Dear colleague,

The thickness $h$ of a scalloped $\mathrm{Cu_6Sn_5}$ layer under liquid tin follows $h^3-h_0^3\propto t$ when copper crosses the layer through liquid channels of fixed width and the grains widen in proportion to $h$. Below I derive the law, the corrections to it, and the thicknesses at which another law takes over. The numbers belong to a model joint whose parameters are assumed; they are not measured properties of Cu-Sn.

## Premises and law

The joint is held at a constant temperature at which tin is liquid and copper solid. Each copper face carries square, upright grains of mean height $h$ and width $w$, separated by liquid channels of width $\delta$. I use these premises:

1. The width follows the height, $w=\kappa h$, with constant $\kappa$.
2. Concentrations count copper atoms per volume. The liquid has $c_b$ at the channel base and $c_s$ at the mouth, with $\Delta c=c_b-c_s>0$ constant.
3. The solder above the grains stays at $c_s$, so copper leaving a channel goes into new $\mathrm{Cu_6Sn_5}$, which holds $n$ copper atoms per volume.
4. Copper spreads along the interface beneath the grains, so that grain bases and channel bases stay in one plane. The liquid in the channels is at rest.

The channels fill the area fraction

$$f=1-\left(\frac{w}{w+\delta}\right)^2\simeq\frac{2\delta}{w}\qquad(\delta\ll w).$$

A steady profile carries the flux $D\Delta c/h$ per channel area, where $D$ is the diffusivity of copper in the liquid. The copper balance $n\,dh/dt=fD\Delta c/h$ then gives

$$\frac{dh}{dt}=\frac{A}{h^2},\qquad A=\frac{2\delta D\,\Delta c}{\kappa n},\qquad h^3=h_0^3+3At.$$

One power of $1/h$ comes from the longer channel, the other from the smaller number of channels per area.

I assume $\delta=$ 2.5 nm, $D=$ 1000 µm²/s, $\Delta c=$ 10²⁶ m⁻³, $n=$ 3.1 × 10²⁸ m⁻³ and $\kappa=$ 1. These give $A=$ 0.0161 µm³/s.

The steady profile can be checked from the diffusion equation. With $\xi=z/h$, where $z$ is the distance from the channel base,

$$\frac{h^2}{D}\,\partial_t c-\frac{h\dot h}{D}\,\xi\,\partial_\xi c=\partial_\xi^2c .$$

On the growth time $h/\dot h$ both terms on the left are of order $h\dot h/D=A/(Dh)$. This ratio falls as the layer grows. At an assumed starting thickness $h_0=$ 0.3 µm it is 5.4 × 10⁻⁵.

## What dimensions alone decide

The quantities $h,t,\delta,D,\Delta c/n,\kappa$ contain two dimensions, length and time. Dimensional analysis by itself therefore gives

$$\frac{h}{\delta}=\Phi\!\left(\frac{Dt}{\delta^2},\frac{\Delta c}{n},\kappa\right),$$

which leaves the exponent open. The thin-channel balance adds the missing information: its parameters enter through the single group $A$, of dimension volume per time. With $h_0=0$, the one length that can be formed from $A$ and $t$ is $(At)^{1/3}$. The rate equation supplies the factor:

$$h_1\equiv(3At)^{1/3}=\left(\frac{6\,\delta D\,\Delta c\,t}{\kappa n}\right)^{1/3}.$$

Doubling $\delta$, $D$, $\Delta c$ or $t$ raises $h_1$ by 26.0 %. Doubling $\kappa$ or $n$ lowers it by 20.6 %. A plot of $h^3$ against $t$ yields the group $A$ and cannot separate its factors.

## Starting thickness: short and long times

Expanding $h=(h_0^3+3At)^{1/3}$ gives

$$h\simeq h_0+\frac{At}{h_0^2}-\frac{A^2t^2}{h_0^5}\quad(3At\ll h_0^3),\qquad h\simeq h_1+\frac{h_0^3}{3h_1^2}\quad(3At\gg h_0^3).$$

The crossover is at $t_0=\frac{1}{3}\,\frac{h_0^3}{A}$, which is 0.558 s here. The memory of the start decays as $t^{-2/3}$.

## One formula for weak corrections

Suppose another process changes the rate to $dh/dt=A/[h^2(1+\varepsilon(h))]$ with $|\varepsilon|\ll1$. Integration from zero gives

$$\frac{h^3}{3}+E(h)=At,\qquad E(h)=\int_0^h x^2\varepsilon(x)\,dx .$$

To first order in $\varepsilon$,

$$h\simeq h_1-\frac{E(h_1)}{h_1^2}.$$

Since $E$ is linear in $\varepsilon$, weak corrections add. A term $\varepsilon=a/h$ shifts the thickness by the constant $-a/2$. A term $\varepsilon=-h/L$ adds $h_1^2/(4L)$.

## Channel width: narrow and wide

For finite $\delta/w$ the grains cover the fraction $g=u^2/(1+u)^2$, where $u=w/\delta=\kappa h/\delta$. The copper balance is now $n\,d(gh)/dt=(1-g)D\Delta c/h$. With $T=\kappa^3At/(2\delta^3)$ it becomes

$$\frac{u^3(u+3)}{(1+u)(1+2u)}\,\frac{du}{dT}=1 .$$

For narrow channels, $u\gg1$, the prefactor is $u^2/2+3u/4+\dots$, which corresponds to $\varepsilon=3\delta/(2\kappa h)$. Hence

$$h\simeq h_1-\frac{3\delta}{4\kappa}.$$

The shift is 1.88 nm in the model.

For wide channels, $u\ll1$, the prefactor is $3u^3-8u^4+\dots$. Starting from $u=0$,

$$u\simeq u_0+\frac{8}{15}u_0^2,\qquad u_0=\left(\frac{4T}{3}\right)^{1/4}.$$

If the one-dimensional flux is continued into this regime, isolated grains grow as $t^{1/4}$. The two leading laws intersect at $u=2/9$, that is, at $h=2\delta/(9\kappa)$. There the grains are narrower than the channels.

## Dissolution rate and inherited grain width

Let copper enter the channel at the finite rate $k(c_b-c(0))$ per area, where $c(0)$ is the liquid concentration at the base. Equating this to $D(c(0)-c_s)/h$ gives the flux

$$j=\frac{D\Delta c}{h+\ell},\qquad \ell=\frac{D}{k}.$$

Let the grains also inherit a width, $w=w_0+\kappa h$, and define $b=w_0/\kappa$. For thin channels the two effects combine into

$$\frac{dh}{dt}=\frac{A}{(h+\ell)(h+b)} .$$

With zero initial thickness,

$$\frac{h^3}{3}+\frac{\ell+b}{2}h^2+\ell b\,h=At .$$

The limits are as follows.

- **Thick layer, $h\gg\ell,b$.** The cube-root law is shifted: $h\simeq h_1-(\ell+b)/2$.
- **Slow dissolution, $h\ll\ell$ with $b=0$.** Growth is parabolic: $h\simeq h_2-h_2^2/(3\ell)$ with $h_2=\sqrt{2At/\ell}$. Since $A/\ell=2\delta k\Delta c/(\kappa n)$, the diffusivity has dropped out of $h_2$.
- **Weak coarsening, $h\ll b$ with $\ell=0$.** The same expansion holds with $b$ in place of $\ell$. Its leading term is $\sqrt{4\delta D\Delta c\,t/(nw_0)}$, in which $\kappa$ no longer appears.
- **Both lengths large, $h\ll\ell,b$.** Growth is linear: $h\simeq At/(\ell b)$.

When one length acts alone, equating the parabolic and cube-root laws puts the crossover at $h=\frac{3}{2}\ell$ or $h=\frac{3}{2}b$. I assume $k=$ 1 cm/s and $w_0=$ 0.2 µm. The crossovers are then at 0.150 µm and 0.300 µm.

## Copper through the grains

Let diffusion through the solid grains add a growth rate $B/h$. Then

$$\frac{dh}{dt}=\frac{A}{h^2}\left(1+\frac hL\right),\qquad L=\frac AB .$$

With $x=h/L$ and zero initial thickness,

$$\frac{x^2}{2}-x+\ln(1+x)=\frac{At}{L^3}.$$

For $h\ll L$ the weak-correction formula gives $h\simeq h_1+h_1^2/(4L)$. For $h\gg L$ the integral gives $h\simeq\sqrt{2Bt}+L$. The leading laws intersect at $h=\frac{3}{2}L$.

An assumed $B=$ 0.001 µm²/s gives $L=$ 16.1 µm and a crossover at 24.2 µm. When only one of the lengths $\ell$ and $b$ is present, and it is much smaller than $L$, the cube-root law thus sits between two parabolic regimes. Below it, dissolution or inherited grain width sets the rate; above it, the grains carry most of the copper.

## Copper already in the solder

Growth by $dh$ consumes liquid of thickness $r\,dh$. If the liquid holds $n_L$ tin atoms per volume, the stoichiometry fixes

$$r=\frac{5n}{6n_L}.$$

This liquid brings along its dissolved copper, so the channels must supply $n-rc_s$ atoms per new volume instead of $n$. The growth constant becomes

$$A'=\frac{A}{1-5c_s/(6n_L)},\qquad h_1'\simeq h_1\left(1+\frac{5c_s}{18n_L}\right)\quad(c_s\ll n_L).$$

At the opposite end, $A'$ diverges as $c_s\to6n_L/5$. The liquid then has the copper-to-tin ratio of the compound and needs no supply through the channels. For assumed $c_s=$ 7 × 10²⁶ m⁻³ and $n_L=$ 3.5 × 10²⁸ m⁻³, the thickness $h_1$ rises by 0.56 %. I leave this factor out of the numbers below.

## When opposing scallops meet

Let tin of initial thickness $S$ lie between two equal copper faces. The faces can approach each other, and no liquid escapes sideways. To leading order in $\delta/w$, the liquid between the two mean grain tops has thickness $S-2rh$. Let the tallest grains have height $ph$, and let two of them face each other. They touch when $S-2rh=2(p-1)h$, hence at

$$h_m=\frac{S}{2(r+p-1)},\qquad t_m=\frac{1}{3}\,\frac{h_m^3-h_0^3}{A}.$$

For nearly even grains, $p-1\ll r$, consumption of tin sets the limit:

$$h_m\simeq\frac{S}{2r}\left(1-\frac{p-1}{r}\right).$$

For very uneven grains, $p-1\gg r$, the protruding grains set it:

$$h_m\simeq\frac{S}{2(p-1)}\left(1-\frac{r}{p-1}\right).$$

The crossover is at $p-1=r$. When $h_m\gg h_0$, the available time scales as $S^3$.

With $S=$ 10 µm and an assumed $p=$ 1.5, contact comes at $h_m=$ 4.04 µm. The leading law puts it at 1360 s. This thickness lies below $\frac{3}{2}L$, so the scallops meet before the parabolic regime of $h\gg L$ begins. Reaching that crossover before contact would require $S>3(r+p-1)L$, which is 59.9 µm.

## Numbers before contact

For the model joint I combine the starting thickness, dissolution, inherited width and the path through the grains:

$$h\simeq h_1+\frac{h_0^3}{3h_1^2}-\frac{\ell+b}{2}+\frac{h_1^2}{4L}.$$

As a check, I insert this $h$ into the integral of the combined rate:

$$t=\int_{h_0}^{h}\frac{dx}{\dfrac{A}{(x+\ell)(x+b)}+\dfrac{B}{x}} .$$

| Bonding time (s) | $h_1$ (µm) | Corrected $h$ (µm) | Time from the integral (s) |
|---|---|---|---|
| 60 | 1.43 | 1.31 | 58.0 |
| 300 | 2.44 | 2.38 | 296 |
| 600 | 3.07 | 3.07 | 594 |

The largest relative difference between the first and last columns is 3.4 %. The combined rate brings the scallops into contact at 1260 s, after the last bonding time in the table.

## What your exponent can tell you

The slope of a log-log plot is $m=d\ln h/d\ln t$. Differentiating the corrected thickness gives, to first order,

$$m\simeq\frac13+\frac{\ell+b}{6h_1}+\frac{h_1}{12L}-\frac{h_0^3}{3h_1^3}.$$

Slow dissolution, inherited width and the path through the grains raise the slope above $1/3$. A finite starting thickness lowers it. At 600 s this formula gives 0.365, while the combined rate gives 0.364.

For $h_0=0$ the slope is closest to $1/3$ at

$$h_*=\sqrt{2L(\ell+b)},\qquad m_*-\frac13=\sqrt{\frac{\ell+b}{18L}} .$$

In the model, $h_*=$ 3.11 µm and $m_*=$ 0.365. A cube-root window therefore requires $\ell+b\ll L$. To observe its centre before contact, you also need $h_*<h_m$, which this joint satisfies.

The plot below shows the slope $m$ against thickness for $\ell=$ 0.100 µm, $b=$ 0.200 µm and $L=$ 16.1 µm, from the combined rate with $h_0=0$ and $h_0=$ 0.3 µm, and from the first-order formula with $h_0=0$ and $h_1$ replaced by $h$. For $h_0=0$ the slope passes through a shallow minimum that stays above $1/3$, whereas the finite starting thickness makes it rise from zero before the two combined-rate curves merge. To the right of the contact line the curves only continue the rate law, as if the scallops had not met.

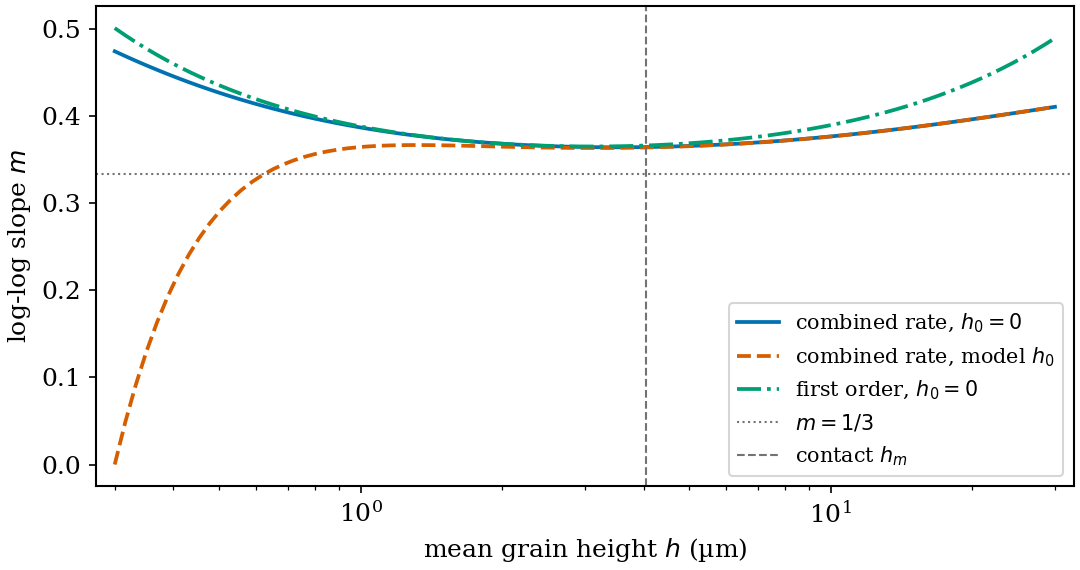

A fit to thickness can identify the terms separately. For $h_1\gg h_0$ and thin channels, use

$$h=\alpha t^{1/3}-s+\beta t^{2/3}.$$

The coefficients give

$$A=\frac{\alpha^3}{3},\qquad \ell+b=2s,\qquad B=\frac{4\alpha\beta}{3}.$$

Grain widths plotted against $h$ give $w_0$ and $\kappa$, hence $b=w_0/\kappa$. Subtracting $b$ from $2s$ leaves $\ell=D/k$. Thickness and grain width, measured on the same samples before contact, thus separate the dissolution length from the inherited grain width.